The tilted flux line in a uniaxial London superconductor

Premises and result

Consider an infinite, homogeneous, uniaxial superconductor in a static state, described in SI units. Its penetration depth is λ₁ for currents perpendicular to the c axis and λ₃ for currents along it, with γ = λ₃/λ₁ > 1. Write λ₁² = λ²m₁ and λ₃² = λ²m₃ with the normalisation m₁²m₃ = 1, so that m₁ = γ^(−2/3) and m₃ = γ^(4/3).

A straight flux line lies along z, and nothing depends on z. The unit vector along the c axis is ĉ = (sin θ, 0, cos θ), with 0 ≤ θ ≤ π/2. The dimensionless mass tensor is

m_ik = m₁δ_ik + (m₃ − m₁)ĉ_i ĉ_k.   (1)

Thus m_zz = m₁ sin²θ + m₃ cos²θ and m_xz = (m₃ − m₁) sin θ cos θ. We abbreviate

Δ = λ₃² − λ₁²,
λ_θ² = λ²m_zz = λ₁² + Δ cos²θ = λ₃² − Δ sin²θ,
η = λ_θ/λ₃ = √(cos²θ + sin²θ/γ²).

The order parameter has constant modulus outside a core of size ξ ≪ λ₁. Its phase χ is defined to increase by 2π counterclockwise around the z axis. With Φ₀ = h/2e, B = curl A and W = (Φ₀/2π)∇χ − A, the London free energy density is [B² + W·(λ²m)⁻¹W]/2μ₀. Varying A at fixed χ gives W = λ²m curl B, and hence, with repeated indices summed,

F = (1/2μ₀) ∫ [B² + λ²m_ik (curl B)_i (curl B)_k] dV.   (2)

Since curl ∇χ = 2πẑδ(r), where r = (x, y), the curl of W obeys

B + λ² curl(m curl B) = Φ₀ẑδ(r).   (3)

We seek the solution that vanishes far from the line. With the convention B(k) = ∫ B(r) exp(−ik·r) d²r, we shall show that

B_z(k) = Φ₀(1 + λ²m_zz k²)/(D₁D₂),   (4)

B_x(k) = Φ₀λ²m_xz k_y²/(D₁D₂),   B_y(k) = −Φ₀λ²m_xz k_x k_y/(D₁D₂),   (5)

where D₁ = 1 + λ²m₁k² and D₂ = 1 + λ²m_zz k_x² + λ²m₃k_y². The energy per unit length, for ξ/λ₁ → 0 at fixed γ and θ, is

E = E₀[ln(λ₁/ξ) + O(1)],   E₀ = Φ₀²η/(4πμ₀λ₁²).   (6)

For 0 < θ < π/2 the component B_z reverses along the x axis, and as x → ∞

B_z(x, 0) ≈ −[Φ₀λ_θ tan²θ/(√(8π) λ₃³)] (λ_θ/x)^(3/2) exp(−x/λ_θ).   (7)

First derivation: Fourier modes and contour integration

The field. The transform of (3) is

B − λ²k × [m(k × B)] = Φ₀ẑ.

Its scalar product with k gives k·B = 0. We can therefore write B = bt + B_zẑ, with the unit vector t = (−k_y, k_x, 0)/k. Then k × B = k(bẑ − B_z t), and the t and z components of the equation are

(1 + λ²k²m_zz)b − λ²k²m_tz B_z = 0,
−λ²k²m_tz b + (1 + λ²k²m_tt)B_z = Φ₀.   (8)

Here m_tt = t·mt and m_tz = t·mẑ = −m_xz k_y/k.

The determinant of (8) equals that of 1 + λ²k²M, where M is the block of m in the plane spanned by t and ẑ. By (1), M is m₁ times the unit matrix plus (m₃ − m₁) times the dyad of the projection of ĉ on this plane. That projection has squared length 1 − (k_x/k)² sin²θ. The eigenvalues of M are therefore m₁ and

m₁ + (m₃ − m₁)[1 − (k_x/k)² sin²θ] = (m_zz k_x² + m₃k_y²)/k².

The determinant is thus D₁D₂. Cramer's rule gives (4) and b = Φ₀λ²k²m_tz/(D₁D₂), and the Cartesian components of bt are (5).

At k = 0 the result is B = Φ₀ẑ: the line carries one flux quantum, and the transverse components integrate to zero over the plane. They vanish identically at θ = 0 and θ = π/2, where m_xz = 0 and (4) reduces to Φ₀/D₁ and Φ₀/D₂ respectively.

The energy. By Parseval's theorem, (2) is an integral of the scalar product of B*(k) with the left side of the transformed equation. That side equals Φ₀ẑ, so

E = (Φ₀/2μ₀) ∫ B_z(k) d²k/(2π)².

We represent the core by the cutoff k < 1/ξ. With k = k(cos φ, sin φ), the integrand at large k is

B_z(k) = Φ₀λ_θ²/[λ₁²k²(λ_θ² cos²φ + λ₃² sin²φ)] + O(k⁻⁴).

The angular integral of 1/(λ_θ² cos²φ + λ₃² sin²φ) is 2π/(λ_θλ₃), and the radial integral gives ln(λ₁/ξ) + O(1). Collecting the factors yields (6).

The reversal. Let 0 < θ < π/2, so that λ₁ < λ_θ < λ₃. The field on the x axis is the inverse transform of f(k_x) = ∫ B_z(k) dk_y/2π. The numerator in (4) can be written as

1 + λ_θ²k² = D₂ − Δ sin²θ k_y².

Over the real k_y axis, 1/(k_y² + ν₁²) integrates to π/ν₁, and k_y²/[(k_y² + ν₁²)(k_y² + ν₂²)] integrates to π/(ν₁ + ν₂), for positive ν₁ and ν₂. Hence

f = (Φ₀/2λ₁) [1/P − Δ sin²θ/(λ₃(λ₃P + λ₁Q))],   (9)

with P = √(1 + λ₁²k_x²) and Q = √(1 + λ_θ²k_x²).

Cut the upper half of the k_x plane along the imaginary axis from i/λ_θ upward. Off the cut P and Q have positive real parts, so f has no poles, and f tends to zero at infinity. For x > 0, Jordan's lemma lets us fold the contour around the cut, on whose two banks f takes complex conjugate values. Putting k_x = iκ and σ = −(2/Φ₀) Im f on the right bank, we obtain

B_z(x, 0) = (Φ₀/2π) ∫ σ(κ) exp(−κx) dκ,   (10)

where κ runs from 1/λ_θ to ∞.

On that bank Q = iw, with w = √(λ_θ²κ² − 1). Below κ = 1/λ₁ the root P is real, and λ₃²P² + λ₁²w² = Δ(1 − λ₁²κ² sin²θ). Above it P = ip, with p = √(λ₁²κ² − 1). Therefore

σ = −w sin²θ/[λ₃(1 − λ₁²κ² sin²θ)]   for 1/λ_θ < κ < 1/λ₁,
σ = (1/λ₁)[1/p − Δ sin²θ/(λ₃(λ₃p + λ₁w))]   for κ > 1/λ₁.

The first expression is negative. The second is positive, because Δ sin²θ < λ₃².

Now multiply (10) by exp(x/λ₁). As x grows, the negative part increases in magnitude without bound, while the positive part decreases. As x → 0 the positive part diverges, since σ ≈ η/(λ₁²κ) at large κ. The product thus falls monotonically from +∞ to −∞, and B_z(x, 0) has a single zero x₀ on the positive x axis.

At large x the lower end of the cut controls the integral. There w ≈ √(2λ_θ(κ − 1/λ_θ)) and 1 − λ₁²κ² sin²θ ≈ λ₃² cos²θ/λ_θ². Watson's lemma, with Γ(3/2) = √π/2, then gives (7).

Second derivation: the axial current and real-space Green functions

Reduction to scalar equations. Introduce ψ = ĉ·curl B, which is μ₀ times the current density along the c axis. By (1), λ²m curl B = λ₁² curl B + Δψĉ. Since div B = 0, equation (3) becomes

(1 − λ₁²∇²)B = Φ₀ẑδ(r) − Δ ∇ψ × ĉ,   (11)

where ∇ψ × ĉ = (cos θ ∂_yψ, −cos θ ∂_xψ, −sin θ ∂_yψ).

Apply the operator ĉ·curl to (11). On the right we need

ĉ·curl(ẑδ) = sin θ ∂_yδ,
ĉ·curl(∇ψ × ĉ) = (ĉ·∇)²ψ − ∇²ψ = −(cos²θ ∂_x² + ∂_y²)ψ.

The result is a closed equation for ψ:

(1 − λ_θ²∂_x² − λ₃²∂_y²)ψ = Φ₀ sin θ ∂_yδ(r).   (12)

Both (11) and (12) contain an operator of the form 1 − α²∂_x² − β²∂_y². To invert it, put ρ² = x²/α² + y²/β² and take the normalised Gaussian

g(s) = exp(−ρ²/4s)/(4παβs).

It satisfies ∂_s g = (α²∂_x² + β²∂_y²)g and tends to δ(r) as s → 0. Integration by parts in s shows that the Green function is

G = ∫₀^∞ exp(−s) g(s) ds = K₀(ρ)/(2παβ),

where K_n denotes a modified Bessel function of the second kind. Let G₁ be this function for α = β = λ₁, and G₂ the one for α = λ_θ, β = λ₃.

Equation (12) gives ψ = Φ₀ sin θ ∂_yG₂. Inserting this in (11), and writing H for the convolution of G₁ with G₂, we find

B_x = −Φ₀Δ sin θ cos θ ∂_y²H,
B_y = Φ₀Δ sin θ cos θ ∂_x∂_yH,
B_z = Φ₀G₁ + Φ₀Δ sin²θ ∂_y²H.   (13)

The transforms of G₁, G₂ and H are 1/D₁, 1/D₂ and 1/(D₁D₂). With Δ sin θ cos θ = λ²m_xz and λ₃² − Δ sin²θ = λ_θ², the transform of (13) is (4) and (5).

The field in real space. Variances add when Gaussians are convolved. Give the Gaussian in G₁ the parameter (1 − u)s and that in G₂ the parameter us, so that the measure is s ds du with 0 ≤ u ≤ 1. Their convolution is g(s) with

α² = λ₁² + uΔ cos²θ,   β² = λ₁² + uΔ.

From here on α, β and ρ have these u-dependent values, and integrals over u run from 0 to 1. Since ∫₀^∞ exp(−s − ρ²/4s) ds = ρK₁(ρ),

H = (1/4π) ∫ ρK₁(ρ) du/(αβ).

Using d(ρK₁)/dρ = −ρK₀, we obtain

∂_y²H = −(1/4π) ∫ [K₀(ρ) − y²K₁(ρ)/(β²ρ)] du/(αβ³),
∂_x∂_yH = (xy/4π) ∫ K₁(ρ) du/(ρα³β³).   (14)

On the positive x axis this gives

B_z(x, 0) = (Φ₀/2π) [K₀(x/λ₁)/λ₁² − (Δ sin²θ/2) ∫ K₀(x/α) du/(αβ³)].   (15)

The energy. Near the line each K₀ equals ln(λ₁/r) + O(1), and the terms of (14) that contain K₁ stay bounded. The weight of the logarithm follows from

d(α/β)/du = −λ₁²Δ sin²θ/(2αβ³).

As α/β runs from 1 to η, we have (Δ sin²θ/2) ∫ du/(αβ³) = (1 − η)/λ₁². Consequently

B_z = (Φ₀η/2πλ₁²) ln(λ₁/r) + O(1).   (16)

We now represent the core by removing the cylinder r < ξ. Outside it curl W = −B, so the integrand of (2) equals div(B × W). Gauss's theorem gives, with φ now the azimuth around the line,

E = (1/2μ₀) ∮ (B_z W_φ − B_φ W_z) dl

on the circle r = ξ. The transverse components of (3) read ∂_yW_z = −B_x and ∂_xW_z = B_y. These fields diverge at most logarithmically, so W_z is bounded and the second term vanishes as ξ → 0.

By Stokes's theorem, ∮ W_φ dl is Φ₀ minus the enclosed flux, and it tends to Φ₀. Because W is of order 1/r, the bounded part of B_z makes a bounded contribution. The logarithm in (16), multiplied by Φ₀/2μ₀, gives (6).

The reversal. For 0 < θ < π/2 and u > 0 we have α > λ₁, so K₀(x/α)/K₀(x/λ₁) grows without bound with x. The negative term of (15) therefore wins at large x, whereas (16) makes the field positive near the line.

At large x the integral in (15) is controlled by u near 1, where

x/α ≈ x/λ_θ + (1 − u)xΔ cos²θ/(2λ_θ³).

Laplace's method gives it the value 2λ_θ²K₀(x/λ_θ)/(xλ₃³Δ cos²θ). With K₀(ρ) ≈ √(π/2ρ) exp(−ρ), this reproduces (7).

Equations (13) also give ĉ·B = Φ₀ cos θ G₁, which decays on the shorter length λ₁, while (14) makes B_x positive on the x axis. Far along that axis the field thus turns perpendicular to ĉ, into the direction (cos θ, 0, −sin θ). The reversed B_z is the z component of this field.

A model with temperature-dependent γ

MgB₂ has the hexagonal AlB₂ structure, with a = 3.0834 Å and c = 3.5213 Å at room temperature (compiled values, Loa 2002). The sixfold axis makes a symmetric second-rank tensor uniaxial, so a London description of this crystal has the form (1).

Take a model crystal of that symmetry, with assumed values of γ and λ₁ at three fractions of the critical temperature T_c. The results in the table belong to this model. They are for θ = π/4, with x₀ found from (10) and the reversed field from (15).

T/T_c | γ (assumed) | λ₁ (assumed, nm) | η | E₀ (J/m) | x₀/λ₁ | B_z(x₀ + λ₁, 0) (T)
0.3 | 1.5 | 100 | 0.850 | 2.30 × 10⁻¹¹ | 14.8 | −2.3 × 10⁻¹⁰
0.6 | 2.0 | 120 | 0.791 | 1.49 × 10⁻¹¹ | 7.50 | −5.4 × 10⁻⁷
0.9 | 2.5 | 200 | 0.762 | 5.16 × 10⁻¹² | 5.45 | −2.2 × 10⁻⁶

With lengths in units of λ₁ and fields in units of Φ₀/λ₁², equation (3) is fixed by γ and θ. The fall of x₀/λ₁ down the table is therefore caused by the rise of γ. Likewise, the ratio of E₀ at θ = π/2 to E₀ at θ = 0 is 1/γ(T), whatever λ₁(T) may be.

The full field (10) is compared with its asymptote (7) in the figure, which shows B_z(x, 0) divided by the magnitude of (7) at θ = π/4 for γ = 1.5 and γ = 2.5. Each curve crosses zero once, at x₀/λ₁ = 14.8 and 5.45 respectively, and tends to −1 far from the line. For the weaker anisotropy both the reversal and the approach to the asymptote occur at larger x/λ₁.

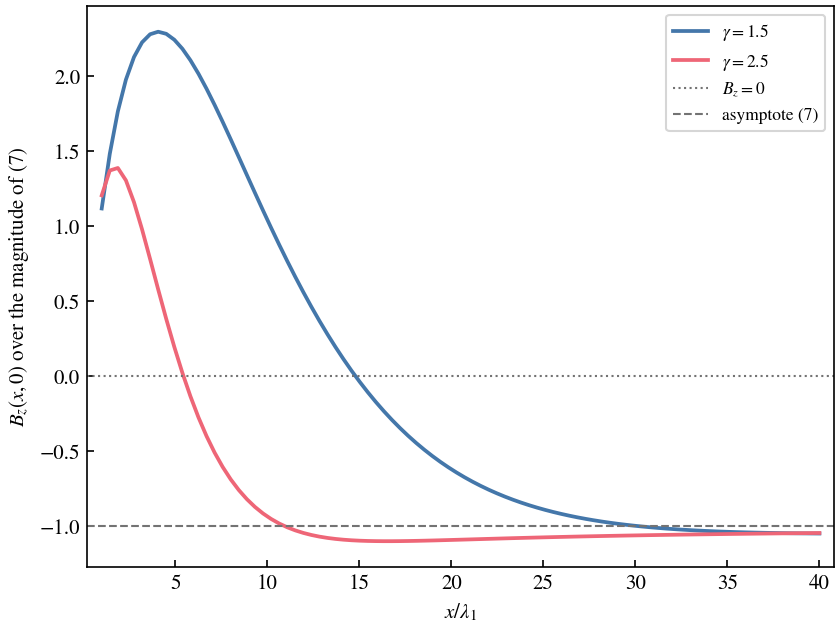

What each route assumes

Both routes rest on (3). They assume a local, linear relation between current and W, a constant tensor m at each temperature, an unbounded medium, and a single straight line whose core is treated as a point source. Their fields therefore describe distances r ≫ ξ. Both proofs of the reversal use λ_θ > λ₁ and sin θ ≠ 0, that is, γ > 1 and 0 < θ < π/2.

The first route uses translational invariance to decouple the wave vectors. The system (8) holds for any symmetric positive definite m, and uniaxial symmetry enters when the determinant is factorised. The proof of the reversal relies on the analytic form of (9), which also shows that the zero is unique. The core is a cutoff in wave number.

The second route uses uniaxial symmetry from its first step: the anisotropic part of (1) is a single dyad, and this closes the equation for ψ. It needs constant coefficients, so that derivatives commute with the convolution, and decay at infinity, which selects the Green functions and removes the outer surface term. The core is an excluded cylinder whose own energy is left out.

Rescaling either cutoff by a fixed factor adds a constant to the logarithm in (6). The two routes thus determine the same coefficient E₀, proportional to √(cos²θ + sin²θ/γ²), and leave the additive constant to a model of the core.